\section{One-, three- and four-electron interactions of two overlapping orbitals}

\subsection{Model and conventions}

Two equivalent centres A and B, held at a fixed distance, each carry one real normalised orbital, $a$ and $b$. A symmetry operation of the pair exchanges the two orbitals, and their overlap $S=\langle a|b\rangle$ is taken to lie in the range $0<S<1$. The electrons are taken to be independent, so that the Hamiltonian of $N$ electrons is
\begin{equation}
H=\sum_{i=1}^{N}h(i),
\label{eq:H}
\end{equation}
where $h$ is a real, Hermitian, spin-independent operator that has the symmetry of the pair and is the same for every $N$. In the basis $(a,b)$ the overlap matrix and the matrix of $h$ are
\begin{equation}
\mathbf S=\begin{pmatrix}1&S\\ S&1\end{pmatrix},\qquad
\mathbf h=\begin{pmatrix}\alpha&h_{ab}\\ h_{ab}&\alpha\end{pmatrix},
\label{eq:matrices}
\end{equation}
with $\alpha=h_{aa}=h_{bb}$.

Let $E_N$ be the lowest energy of $N$ electrons in this basis. We define the interaction energy as
\begin{equation}
\Delta E_N=E_N-N\alpha ,
\label{eq:def}
\end{equation}
and call the interaction bonding if $\Delta E_N$ is negative and repulsive if it is positive. The reference $N\alpha$ is evaluated at the same distance as $E_N$. The repulsion of the nuclei and the change of $\alpha$ with distance are therefore not part of $\Delta E_N$.

Adding a constant $c$ to $h$ changes $\alpha$ by $c$ and $h_{ab}$ by $cS$, so the value and even the sign of $h_{ab}$ depend on the zero of energy. The constant cancels in the reduced resonance integral
\begin{equation}
\beta=h_{ab}-S\,h_{aa}=h_{ab}-S\alpha ,
\label{eq:beta}
\end{equation}
and it cancels in $\Delta E_N$ as well. We take $\beta<0$ as a premise and verify it below for hydrogen $1s$ orbitals.

A valence bond structure is represented by a Slater determinant of the atomic orbitals, which are left nonorthogonal. The symbol $|\phi_1\dots\phi_N|$ includes the factor $1/\sqrt{N!}$; a bar marks a spin-down orbital, and an orbital without a bar has spin up. For two determinants $D$ and $D'$ built from spin orbitals $\phi_i$ and $\phi'_j$, define $M_{ij}=\langle\phi_i|\phi'_j\rangle$ and $T_{ij}=\langle\phi_i|h|\phi'_j\rangle$. L\"owdin's rules for a sum of one-electron operators then give, provided that $\det\mathbf M\neq0$,
\begin{equation}
\langle D|D'\rangle=\det\mathbf M,\qquad
\langle D|H|D'\rangle=\det\mathbf M\;\operatorname{tr}\bigl(\mathbf M^{-1}\mathbf T\bigr).
\label{eq:lowdin}
\end{equation}
We list the spin-up orbitals first. Since neither the overlap nor $h$ connects opposite spins, $\mathbf M$ and $\mathbf T$ are then block diagonal. The determinant is a product, and the trace a sum, of one contribution from each spin.

Resonance between two equivalent structures is a symmetric two-state problem. If the two normalised structures have the common diagonal energy $H_d$, the coupling $H_c$ and the overlap $\sigma$, the eigenstates are their sum and their difference, with the energies
\begin{equation}
E_\pm=\frac{H_d\pm H_c}{1\pm\sigma}
=H_d\pm\frac{H_c-\sigma H_d}{1\pm\sigma}.
\label{eq:twostate}
\end{equation}

\subsection{One electron}

A single spin-up electron has two structures, one with the electron in $a$ and one with the electron in $b$. Here $H_d=\alpha$, $H_c=h_{ab}$ and $\sigma=S$, so that $H_c-\sigma H_d=\beta$. The normalised eigenstates are
\begin{equation}
g=\frac{a+b}{\sqrt{2(1+S)}},\qquad u=\frac{a-b}{\sqrt{2(1-S)}},
\label{eq:gu}
\end{equation}
and Eq.~\eqref{eq:twostate} gives their energies as
\begin{equation}
\varepsilon_g=\alpha+\frac{\beta}{1+S},\qquad
\varepsilon_u=\alpha-\frac{\beta}{1-S}.
\label{eq:levels}
\end{equation}
For $\beta<0$ the symmetric state $g$ is the lower one, and the energy of the one-electron bond is
\begin{equation}
\Delta E_1=\frac{\beta}{1+S}.
\label{eq:E1}
\end{equation}
Each structure by itself has the energy $\alpha$, so the whole of $\Delta E_1$ is resonance energy. It is bonding at every overlap in the range $0<S<1$.

\subsection{Four electrons}

Consider first one electron in each orbital. If the spins are opposite, as in $|a\,\bar b|$, the matrix $\mathbf M$ is the unit matrix and the energy of the determinant is $2\alpha$. If the spins are parallel, as in $|a\,b|$, then $\mathbf M=\mathbf S$ and $\mathbf T=\mathbf h$. The squared norm is $1-S^2$, and the energy is
\begin{equation}
\operatorname{tr}\bigl(\mathbf S^{-1}\mathbf h\bigr)
=\frac{2\alpha-2Sh_{ab}}{1-S^2}=2\alpha+W ,
\label{eq:pair}
\end{equation}
where the substitution $h_{ab}=\beta+S\alpha$ gives
\begin{equation}
W=-\frac{2\beta S}{1-S^2}>0 .
\label{eq:W}
\end{equation}
The two determinants use the same spatial orbitals, and the Hamiltonian \eqref{eq:H} contains no interaction between electrons. The energy $W$ therefore comes from antisymmetrising two electrons of like spin in overlapping orbitals, and we call it the Pauli repulsion of one like-spin pair.

Four electrons fill the basis and have the single structure $|a\,b\,\bar a\,\bar b|$, with a lone pair on each centre. Each spin block is the like-spin pair just treated. The squared norm is $(1-S^2)^2$ and the energy is $4\alpha+2W$, so that
\begin{equation}
\Delta E_4=2W=-\frac{4\beta S}{1-S^2}.
\label{eq:E4}
\end{equation}
There is no second structure to resonate with, and the four-electron interaction is repulsive throughout $0<S<1$. At fixed $\beta$ it vanishes in the limit $S\to0$.

\subsection{Three electrons}

Take three electrons with spin projection $+1/2$. The two spin-up electrons fill both orbitals, and the spin-down electron occupies either $a$ or $b$. The space is thus spanned by the two normalised structures
\begin{equation}
\Phi_A=\frac{|a\,b\,\bar a|}{\sqrt{1-S^2}},\qquad
\Phi_B=\frac{|a\,b\,\bar b|}{\sqrt{1-S^2}} .
\label{eq:structures}
\end{equation}
In $\Phi_A$ the lone pair is on A and the unpaired electron on B; in $\Phi_B$ the roles are exchanged. The order of the orbitals in Eq.~\eqref{eq:structures} fixes the relative sign of the two structures.

In every matrix element the spin-up block contributes the factor $1-S^2$ to $\det\mathbf M$, which cancels the normalisation, and the term $2\alpha+W$ to the trace. The spin-down block has a single entry. In a diagonal element it has $M=1$ and $T=\alpha$, and in the off-diagonal element it has $M=S$ and $T=h_{ab}$. Equation~\eqref{eq:lowdin} gives
\begin{equation}
\begin{aligned}
\sigma&=\langle\Phi_A|\Phi_B\rangle=S,\\
H_d&=\langle\Phi_A|H|\Phi_A\rangle=3\alpha+W,\\
H_c&=\langle\Phi_A|H|\Phi_B\rangle=S\,(2\alpha+W)+h_{ab}.
\end{aligned}
\label{eq:elements}
\end{equation}
Either structure alone lies above the reference $3\alpha$ by the Pauli repulsion $W$. In the reduced coupling this repulsion cancels:
\begin{equation}
H_c-\sigma H_d=h_{ab}-S\alpha=\beta .
\label{eq:coupling}
\end{equation}
The two three-electron structures therefore have the same overlap and the same reduced coupling as the two one-electron structures, and hence the same resonance energy. The lower state is $\Phi_A+\Phi_B$, and Eq.~\eqref{eq:twostate} gives the energy of the three-electron bond,
\begin{equation}
\Delta E_3=\frac{\beta}{1+S}-\frac{2\beta S}{1-S^2}
=\frac{\beta\,(1-3S)}{1-S^2}.
\label{eq:E3}
\end{equation}
The upper state $\Phi_A-\Phi_B$ lies at $-\beta(1+3S)/(1-S^2)$ relative to $3\alpha$ and is repulsive throughout $0<S<1$.

Comparison with Eqs.~\eqref{eq:E1} and \eqref{eq:E4} shows that
\begin{equation}
\Delta E_3=\Delta E_1+\tfrac12\,\Delta E_4 .
\label{eq:sumrule}
\end{equation}
The three-electron bond is a one-electron bond, formed by the spin-down electron, together with the Pauli repulsion of the two spin-up electrons. In the ratio of these two parts $\beta$ cancels:
\begin{equation}
\frac{W}{|\Delta E_1|}=\frac{2S}{1-S},\qquad
\frac{\Delta E_3}{\Delta E_1}=\frac{1-3S}{1-S}.
\label{eq:ratio}
\end{equation}
As $S\to0$ the three-electron bond approaches the strength of the one-electron bond. The repulsion balances the resonance energy at $S=1/3$, whatever the dependence of $\beta$ on distance. The interaction is bonding for $S<1/3$ and repulsive for $S>1/3$.

\subsection{Molecular orbitals and the overlap population}

A linear transformation of the orbitals within one spin block multiplies a Slater determinant by the determinant of the transformation. From Eq.~\eqref{eq:gu} we obtain $|g\,u|=-|a\,b|/\sqrt{1-S^2}$, and therefore
\begin{equation}
\frac{\Phi_A+\Phi_B}{\sqrt{2(1+S)}}=-|g\,u\,\bar g|,\qquad
\frac{|a\,b\,\bar a\,\bar b|}{1-S^2}=|g\,u\,\bar g\,\bar u| .
\label{eq:equiv}
\end{equation}
The valence bond states of one, three and four electrons are thus the molecular orbital configurations $g^1$, $g^2u^1$ and $g^2u^2$.

For any occupation numbers $n_g$ and $n_u$, with $N=n_g+n_u$, the energy is $n_g\varepsilon_g+n_u\varepsilon_u$. Subtracting $N\alpha$ and using Eq.~\eqref{eq:levels} gives the general formula
\begin{equation}
\Delta E(n_g,n_u)=\beta\left(\frac{n_g}{1+S}-\frac{n_u}{1-S}\right)
=\beta\,\frac{(n_g-n_u)-NS}{1-S^2}.
\label{eq:general}
\end{equation}
The occupations $(1,0)$, $(2,1)$ and $(2,2)$ reproduce Eqs.~\eqref{eq:E1}, \eqref{eq:E3} and \eqref{eq:E4}. The term in $n_g-n_u$ comes from the splitting of the two levels, which is $-2\beta/(1-S^2)$. The term in $N$ comes from their midpoint, which lies above $\alpha$ by $W/2$, and every electron contributes to it. A configuration is bonding if $S<(n_g-n_u)/N$, a limit that equals $1$, $1/3$ and $0$ in the three cases. At $S=1/3$ the level $u$ is raised twice as far as $g$ is lowered, so that one electron in $u$ cancels two in $g$.

The electron density of the configuration is
\begin{equation}
\rho=n_g\,g^2+n_u\,u^2=P_{aa}\,(a^2+b^2)+2P_{ab}\,ab ,
\label{eq:density}
\end{equation}
with
\begin{equation}
P_{aa}=\frac{n_g}{2(1+S)}+\frac{n_u}{2(1-S)},\qquad
P_{ab}=\frac{n_g}{2(1+S)}-\frac{n_u}{2(1-S)} .
\label{eq:P}
\end{equation}
The Mulliken overlap population is the integral of the cross term, $p=2SP_{ab}$. Comparison with Eq.~\eqref{eq:general} gives
\begin{equation}
\Delta E=2\beta P_{ab}=\frac{\beta}{S}\,p ,
\label{eq:Ep}
\end{equation}
so the interaction is bonding when the overlap population is positive and repulsive when it is negative. For three electrons
\begin{equation}
p_3=\frac{S\,(1-3S)}{1-S^2}.
\label{eq:p3}
\end{equation}
At $S=1/3$ the coefficients are $P_{ab}=0$ and $P_{aa}=3/2$. The density is then the plain sum of the two atomic orbital densities, each holding $3/2$ electrons.

\subsection{The overlap of the strongest three-electron bond}

To locate the minimum of $\Delta E_3$ we need a further premise on how $\beta$ changes with $S$ as the distance is varied. Assume first the proportional law
\begin{equation}
\beta=-kS ,
\label{eq:prop}
\end{equation}
with a constant $k>0$. Then $\Delta E_1=-kS/(1+S)$ falls and $\Delta E_4=4kS^2/(1-S^2)$ rises monotonically with $S$. The three-electron energy is $\Delta E_3=-kp_3$, which vanishes at both $S=0$ and $S=1/3$. Its derivative is
\begin{equation}
\frac{d\,\Delta E_3}{dS}=-k\,\frac{1-6S+S^2}{(1-S^2)^2}.
\label{eq:slope}
\end{equation}
Of the two roots $3\pm2\sqrt2$ of the numerator, the smaller lies between $0$ and $1$, and there the derivative changes from negative to positive. The bond is therefore strongest at
\begin{equation}
S_*=3-2\sqrt2=0.172.
\label{eq:Sstar}
\end{equation}
The relation $S_*^2=6S_*-1$ implies $1-S_*^2=2(1-3S_*)$, so that $p_3=S_*/2$ at this point and
\begin{equation}
\Delta E_3(S_*)=-\tfrac12\,kS_*=-0.0858\,k .
\label{eq:depth}
\end{equation}
By Eq.~\eqref{eq:ratio}, the Pauli repulsion here cancels the fraction $\sqrt2-1$ of the resonance energy. The three-electron bond retains $2-\sqrt2=0.586$ of the strength of a one-electron bond at the same overlap.

For any other differentiable, negative $\beta(S)$, define the local exponent $\nu=d\ln(-\beta)/d\ln S$, which equals $1$ for the proportional law. Setting the logarithmic derivative of Eq.~\eqref{eq:E3} to zero in the bonding range $0<S<1/3$ gives the condition for a stationary point,
\begin{equation}
\nu=\frac{S\,(3-2S+3S^2)}{(1-3S)(1-S^2)} .
\label{eq:nu}
\end{equation}
In this range the numerator increases, since its derivative $3-4S+9S^2$ is positive, while the denominator is positive and decreases to zero. The right-hand side thus rises monotonically from zero to infinity, passing through $1$ at $S_*$. A minimum lies at an overlap above $S_*$ if $\nu>1$ there, and below $S_*$ if $\nu<1$. The zero at $S=1/3$ follows from the two-orbital model alone, whereas the value of $S_*$ rests on Eq.~\eqref{eq:prop} as well.

\subsection{Hydrogen $1s$ orbitals: $\mathrm{H}_2^+$}

All the matrix elements can be found in closed form for two protons clamped at a distance $R$. We use atomic units, with lengths in bohr ($a_0$) and energies in hartree ($E_h$), unless another unit is shown. With $r_a$ and $r_b$ the distances of the electron from the two protons,
\begin{equation}
h=-\tfrac12\nabla^2-\frac1{r_a}-\frac1{r_b},\qquad
a=\frac{e^{-r_a}}{\sqrt\pi},\qquad b=\frac{e^{-r_b}}{\sqrt\pi}.
\label{eq:hydrogen}
\end{equation}
The orbital exponent is assumed to keep its free-atom value $1$ at every $R$. Each orbital is an eigenfunction of its own atomic Hamiltonian with the energy $-1/2$, so that
\begin{equation}
\alpha=-\tfrac12-J,\qquad h_{ab}=-\tfrac12S-K,\qquad \beta=SJ-K ,
\label{eq:JK}
\end{equation}
where $J=\langle a|r_b^{-1}|a\rangle$ and $K=\langle a|r_a^{-1}|b\rangle$. The atomic energy has cancelled from $\beta$.

Introduce the spheroidal coordinates $\xi=(r_a+r_b)/R$ and $\eta=(r_a-r_b)/R$. After integration over the azimuth the volume element is $\tfrac14\pi R^3(\xi^2-\eta^2)\,d\xi\,d\eta$, and the three integrals become
\begin{equation}
\begin{aligned}
S&=\frac{R^3}{4}\int_1^\infty\! d\xi\int_{-1}^{1}\! d\eta\,(\xi^2-\eta^2)\,e^{-R\xi}
=\Bigl(1+R+\frac{R^2}{3}\Bigr)e^{-R},\\
J&=\frac{R^2}{2}\int_1^\infty\! d\xi\int_{-1}^{1}\! d\eta\,(\xi+\eta)\,e^{-R(\xi+\eta)}
=\frac1R-\Bigl(1+\frac1R\Bigr)e^{-2R},\\
K&=\frac{R^2}{2}\int_1^\infty\! d\xi\int_{-1}^{1}\! d\eta\,(\xi-\eta)\,e^{-R\xi}
=(1+R)\,e^{-R}.
\end{aligned}
\label{eq:integrals}
\end{equation}
Since $dS/dR=-\tfrac13R(1+R)e^{-R}$ is negative, each overlap between $0$ and $1$ belongs to one distance. The reduced resonance integral is
\begin{equation}
\beta=-\Bigl(\frac{2R}{3}-\frac1R\Bigr)e^{-R}
-\Bigl(1+\frac1R\Bigr)\Bigl(1+R+\frac{R^2}{3}\Bigr)e^{-3R}.
\label{eq:betaH}
\end{equation}
Both terms are negative for $R^2>3/2$, which establishes the premise $\beta<0$ at all distances used below.

For one electron, $h+1/R$ is the nonrelativistic Hamiltonian of $\mathrm{H}_2^+$ with clamped nuclei. The energy of the state $g$, measured from a separated hydrogen atom and proton, is
\begin{equation}
U(R)=\varepsilon_g+\frac1R+\frac12=Q+\frac{\beta}{1+S},\qquad
Q=\frac1R-J=\Bigl(1+\frac1R\Bigr)e^{-2R}.
\label{eq:U}
\end{equation}
The term $Q$ is the electrostatic energy of a proton and an undistorted hydrogen atom. It is positive at every distance, so in this basis a single structure does not bind and the binding is due to resonance.

Numerical minimisation of Eq.~\eqref{eq:U} gives $R_e=2.49\,a_0$, where the overlap is $S=0.460$ and $\beta=-2.96$~eV. The resonance energy $\Delta E_1=-2.02$~eV and the electrostatic term $Q=0.26$~eV add up to $U(R_e)=-1.76$~eV. By the variational principle, the well of the clamped-nuclei Hamiltonian is at least this deep.

\subsection{Three and four electrons in the hydrogen model}

We define the model of $\mathrm{H}_2^-$ by placing three independent electrons in the same two orbitals, with the same operator $h$ of Eq.~\eqref{eq:hydrogen}. Its structures $\Phi_A$ and $\Phi_B$ are $\mathrm{H}^-\,\mathrm{H}$ and $\mathrm{H}\,\mathrm{H}^-$, and its lower state is the configuration $\sigma_g^2\sigma_u$. Four electrons give the corresponding model of two hydride ions. The energies for $N=3$ and $N=4$ are interaction energies of this model in the sense of Eq.~\eqref{eq:def}, with no electron--electron or nuclear repulsion included. Table~\ref{tab:hydrogen} lists them together with $\Delta E_1$.

\begin{table}[ht]
\centering
\caption{Overlap, reduced resonance integral and interaction energies of the two-orbital hydrogen model, from Eqs.~\eqref{eq:integrals}, \eqref{eq:betaH}, \eqref{eq:E1}, \eqref{eq:E3} and \eqref{eq:E4}. Energies are in eV.}
\label{tab:hydrogen}
\begin{tabular}{ccrrrrr}
\hline
$R/a_0$ & $S$ & $\beta$ & $-\beta/S$ & $\Delta E_1$ & $\Delta E_3$ & $\Delta E_4$\\
\hline
2 & $0.586$ & $-3.507$ & $5.98$ & $-2.211$ & $4.059$ & $12.541$\\
3 & $0.349$ & $-2.289$ & $6.57$ & $-1.698$ & $0.119$ & $3.633$\\
4 & $0.189$ & $-1.207$ & $6.38$ & $-1.015$ & $-0.541$ & $0.947$\\
5 & $0.097$ & $-0.575$ & $5.95$ & $-0.524$ & $-0.412$ & $0.224$\\
6 & $0.047$ & $-0.259$ & $5.49$ & $-0.247$ & $-0.223$ & $0.049$\\
\hline
\end{tabular}
\end{table}

The three-electron energy changes sign between the second and third rows, at the distance $R_0=3.08\,a_0$ where $S=1/3$. The equilibrium distance $R_e$ of the one-electron model is shorter than $R_0$ and therefore lies in the repulsive range. At $R_e$ the Pauli repulsion $W=3.45$~eV outweighs the resonance energy and leaves $\Delta E_3=1.43$~eV. The same pair of orbitals at the same distance thus gives a bonding interaction with one electron and a repulsive one with three.

The plot below shows $\Delta E_3$ of the hydrogen model as a function of $R$, together with its two parts, the resonance energy $\Delta E_1$ and the Pauli repulsion $W=\tfrac12\Delta E_4$, with the orbital exponent held at $1$. The repulsion dominates at short distances but decays faster, and the two parts cancel at $R_0=3.08\,a_0$. Beyond $R_0$ the three-electron energy passes through a shallow minimum and then approaches the one-electron curve from above.

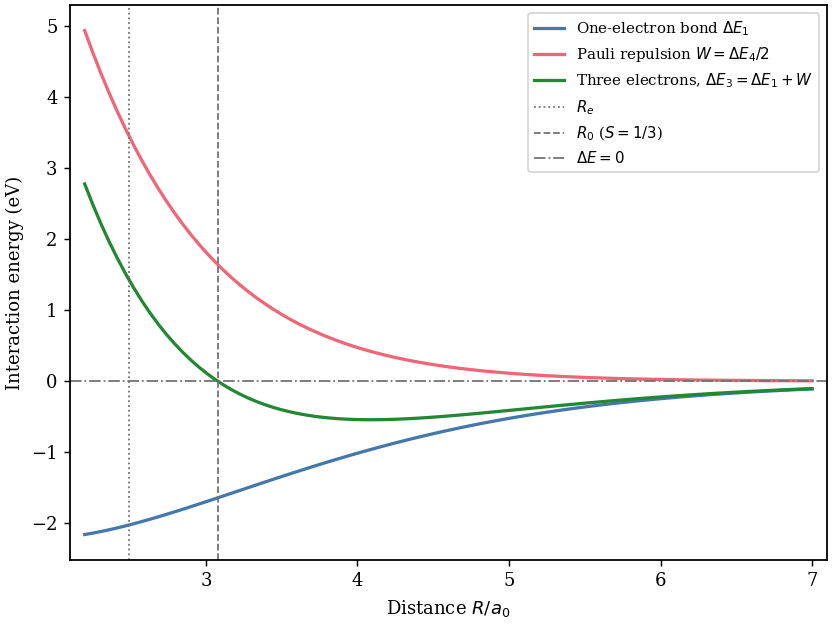

Across the table the overlap falls by a factor of $12.5$, whereas the largest and smallest entries for $-\beta/S$ differ by a factor of $1.20$. To compare the model with the proportional law \eqref{eq:prop}, we fix $k$ as the value of $-\beta/S$ at $R_0$, which is $k=6.57$~eV. Equations~\eqref{eq:Sstar} and \eqref{eq:depth} then place the strongest three-electron bond at $S_*=0.172$, corresponding to $R=4.15\,a_0$, with the energy $-0.564$~eV.

Direct minimisation of Eq.~\eqref{eq:E3} with the resonance integral \eqref{eq:betaH} gives
\begin{equation}
R=4.09\,a_0,\qquad S=0.179,\qquad
\Delta E_3=-0.543\ \mathrm{eV}.
\label{eq:minH}
\end{equation}
The proportional law overestimates the depth by $3.8$ per cent, because $-\beta/S$ has fallen from $k$ at $R_0$ to $6.34$~eV at this distance. The local exponent of Eq.~\eqref{eq:betaH} at the minimum is $\nu=1.09$, which satisfies Eq.~\eqref{eq:nu}. Since it exceeds $1$, the minimum of the hydrogen model lies at an overlap above $3-2\sqrt2$, by $0.007$.